Dear colleague,

The width of a wrinkle in your polymer-supported graphene is set by a balance between bending and adhesion, and the formula for it rests on the slope being small. Dropping that assumption shortens the footprint of the wrinkle by seven eighths of the stored excess length, to first order. Below I show where the small slope enters, derive this correction, and put numbers to it for a model of your film on a silicon wafer.

\section*{The shallow result}

The sheet is the graphene together with its polymer carrier. It has bending stiffness $B$ (energy, for a plate bent in one direction) and adhesion energy $G$ (energy per area needed to separate it from the wafer). The wafer is flat and rigid, the sheet slides on it without friction and does not stretch, and adhesion acts only where they touch. The wrinkle is straight, and all its energies are taken per unit length along the ridge. Its footprint on the wafer has width $L$, and the arc of detached sheet above it has length $\ell$. The stored excess length is
\begin{equation}
D=\ell-L .
\label{eq:excess}
\end{equation}

For a shallow wrinkle take the raised cosine of height $A$,
\begin{equation}
w(x)=\frac{A}{2}\left(1+\cos\frac{2\pi x}{L}\right),\qquad |x|\le \frac{L}{2}.
\end{equation}
It meets the wafer with zero height and zero slope. To lowest order in the slope, the excess length and the bending energy are
\begin{equation}
D=\frac12\int_{-L/2}^{L/2} w'^2\,dx=\frac{\pi^2A^2}{4L},\qquad
E_b=\frac{B}{2}\int_{-L/2}^{L/2} w''^2\,dx=\frac{\pi^4BA^2}{L^3}.
\label{eq:shallow}
\end{equation}
Eliminating $A$ gives $E_b=4\pi^2BD/L^2$. The adhesion cost is $GL$. At fixed $D$ the sum has its minimum where $G=8\pi^2BD/L^3$, so the shallow width is
\begin{equation}
L_0=\left(\frac{8\pi^2BD}{G}\right)^{1/3}.
\label{eq:L0}
\end{equation}

\section*{Where the small slope enters}

It enters (\ref{eq:shallow}) twice. The extra arc length per unit of $x$ is $\sqrt{1+w'^2}-1$, which was replaced by $w'^2/2$. The curvature is $w''/(1+w'^2)^{3/2}$, which was replaced by $w''$, and its square was integrated over $x$ instead of over the arc.

Both replacements disappear if the shape is described by the tilt angle $\theta(s)$ of the sheet as a function of arc length $s$. The curvature is then $\theta'(s)$, and a piece $ds$ of sheet covers $\cos\theta\,ds$ of the wafer. Hence, for any slope,
\begin{equation}
E_b=\frac{B}{2}\int_0^\ell\theta'^2\,ds,\qquad
D=\int_0^\ell(1-\cos\theta)\,ds,\qquad \theta(0)=\theta(\ell)=0 .
\label{eq:full}
\end{equation}
I consider the single symmetric ridge, for which $\theta$ is odd about the midpoint. Then $\int\sin\theta\,ds=0$, and the sheet returns to the wafer at the far edge.

One point of bookkeeping needs care. Adhesion may be charged for the detached sheet, $G\ell$, or for the exposed wafer, $GL$. By (\ref{eq:excess}) the two differ by $GD$, a constant at fixed $D$, so they give the same equilibrium. I use $G\ell$.

\section*{The first correction}

Minimising $E_b$ at fixed $D$ and $\ell$, with a multiplier $P$ for the constraint on $D$, gives
\begin{equation}
B\theta''+P\sin\theta=0 .
\label{eq:elastica}
\end{equation}
The multiplier $P$ is the compressive force per unit length of ridge. For small tilt the single-ridge solution is $\theta=a\sin qs$ with $q=2\pi/\ell$, which is the slope of the raised cosine. At the next order, $\sin\theta\simeq\theta-\theta^3/6$ generates a third harmonic, and matching its coefficient in (\ref{eq:elastica}) gives
\begin{equation}
\theta=a\sin qs+\frac{a^3}{192}\sin 3qs+O(a^5).
\end{equation}

The third harmonic is orthogonal to the first. Its contribution to $E_b$ is therefore quadratic in its amplitude, of order $a^6$. In $D$ it appears squared, or multiplied by $a^3$ from the quartic term of the cosine, and both are again of order $a^6$. Through order $a^4$ the first harmonic suffices:
\begin{equation}
E_b=\frac{\pi^2B}{\ell}\,a^2,\qquad
\frac{D}{\ell}=\frac{a^2}{4}-\frac{a^4}{64}.
\end{equation}
Inverting the second relation gives $a^2=4D/\ell+(D/\ell)^2$ through second order in $D/\ell$. The bending energy becomes
\begin{equation}
E_b=\frac{4\pi^2BD}{\ell^2}\left(1+\frac{D}{4\ell}\right).
\label{eq:Eb}
\end{equation}

Now let the edges move. Setting the derivative of $E_b+G\ell$ with respect to $\ell$ to zero at fixed $D$ gives
\begin{equation}
G=\frac{8\pi^2BD}{\ell^3}\left(1+\frac{3D}{8\ell}\right),
\end{equation}
so that $\ell^3=L_0^3\,(1+3D/8\ell)$. To first order in $D/L_0$ the detached arc has length $\ell=L_0+D/8$. Subtracting $D$ gives the footprint,
\begin{equation}
L=L_0-\frac78\,D .
\label{eq:main}
\end{equation}

The two parts of the correction have different origins. The bending energy at finite slope lengthens the arc by $D/8$. The conversion from arc to footprint removes $D$. It therefore matters which width you report: the shallow formula is too short by $D/8$ for the arc, and too long by $7D/8$ for the footprint.

The relative size of the correction follows from (\ref{eq:L0}) and (\ref{eq:main}):
\begin{equation}
\frac{L_0-L}{L_0}=\frac78\left(\frac{GD^2}{8\pi^2B}\right)^{1/3}.
\label{eq:relative}
\end{equation}
It grows with stored length and adhesion, and falls with stiffness. Writing $B=Yh^3/12$, with $h$ the total thickness and $Y$ an effective bending modulus of the stack, makes it proportional to $1/h$ at fixed $Y$, $G$ and $D$. Halving the thickness under these conditions doubles the relative correction.

\section*{A check at finite slope}

Equation (\ref{eq:elastica}) can be solved without expanding in the slope. Multiplying it by $\theta'$ and integrating gives
\begin{equation}
\frac B2\theta'^2+P(1-\cos\theta)=\frac B2\kappa_e^2 ,
\label{eq:first}
\end{equation}
where $\kappa_e$ is the curvature at the edge. Integrated over the arc, this reads $E_b+PD=B\kappa_e^2\ell/2$.

A second relation comes from dimensions. The minimised bending energy has the form $E_b=(B/\ell)f(D/\ell)$, and $\partial E_b/\partial D=P$ at fixed $\ell$. Therefore $\ell\,\partial E_b/\partial\ell=-E_b-PD$ at fixed $D$. Equilibrium of the edge requires $\partial E_b/\partial\ell=-G$, and the two relations together give $G=B\kappa_e^2/2$.

Let $\theta_m$ be the largest tilt and $m=\sin^2(\theta_m/2)$. Equation (\ref{eq:first}) at that point gives $G=2Pm$. The substitution $\sin(\theta/2)=\sqrt m\,\sin\varphi$ turns the arc element into
\begin{equation}
ds=\sqrt{\frac BP}\,\frac{d\varphi}{\sqrt{1-m\sin^2\varphi}} .
\end{equation}
Each quarter of the wrinkle corresponds to $\varphi$ running over an interval of length $\pi/2$. With the complete elliptic integrals $K(m)=\int_0^{\pi/2}(1-m\sin^2\varphi)^{-1/2}d\varphi$ and $E(m)=\int_0^{\pi/2}(1-m\sin^2\varphi)^{1/2}d\varphi$,
\begin{equation}
D=8\sqrt{\frac{2mB}{G}}\,\bigl[K(m)-E(m)\bigr],\qquad
L=4\sqrt{\frac{2mB}{G}}\,\bigl[2E(m)-K(m)\bigr].
\label{eq:elliptic}
\end{equation}
For a given $D$, the first relation fixes $m$ and the second then gives the footprint.

\section*{Size of the correction for your film}

For the model film I assume a thickness $h=$ 50 nm, an effective bending modulus $Y=$ 10 GPa and an adhesion energy $G=$ 0.05 J/m$^2$. These set the length $\sqrt{B/G}=$ 1440 nm. The results belong to this model, not to a measured film. The table takes three stored lengths and lists the largest tilt from (\ref{eq:elliptic}), the shallow width, the corrected width (\ref{eq:main}), and the full footprint from (\ref{eq:elliptic}).

\begin{center}
\begin{tabular}{ccccc}
\hline
$D$ (nm) & $\theta_m$ (degrees) & $L_0$ (nm) & $L_0-7D/8$ (nm) & full $L$ (nm)\\
\hline
50 & 18.1 & 2019 & 1975 & 1975\\
200 & 28.7 & 3204 & 3029 & 3030\\
800 & 45.7 & 5086 & 4386 & 4391\\
\hline
\end{tabular}
\end{center}

In the three rows the first correction amounts to 2.2, 5.5 and 14 per cent of the shallow width. In the last row, which has the largest tilt, the full footprint exceeds the corrected one by 4.1 nm, while the correction itself is 700 nm.

The shallow width pulls steadily away from the full footprint as the stored length grows, while the corrected width stays close to it even well beyond the lengths in the table. The three widths are plotted against $D$ for the model film, with $h=$ 50 nm, $Y=$ 10 GPa and $G=$ 0.05 J/m$^2$ held fixed.

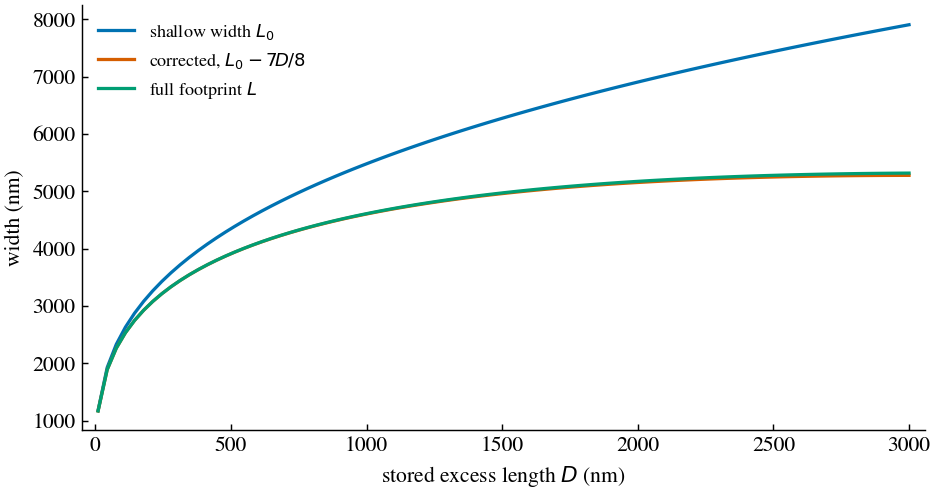

The error grows when you run the formula backwards to extract adhesion from a measured profile. Solving (\ref{eq:main}) for $G$ gives
\begin{equation}
G=\frac{8\pi^2BD}{(L+7D/8)^3},
\label{eq:G}
\end{equation}
whereas the shallow formula has $L^3$ in the denominator. The shallow estimate is thus larger by the factor $(1+7D/8L)^3$, or $1+21D/8L$ to first order: the relative error in $G$ is three times that in the width.

Take the middle row of the table and treat its full footprint as your reading. The shallow formula then returns 0.0592 J/m$^2$, which is 18.3 per cent above the assumed adhesion energy. Equation (\ref{eq:G}) returns 0.04998 J/m$^2$. To use it on a height trace, integrate the arc length between the two contact edges, subtract the footprint to obtain $D$, and insert both $D$ and $L$.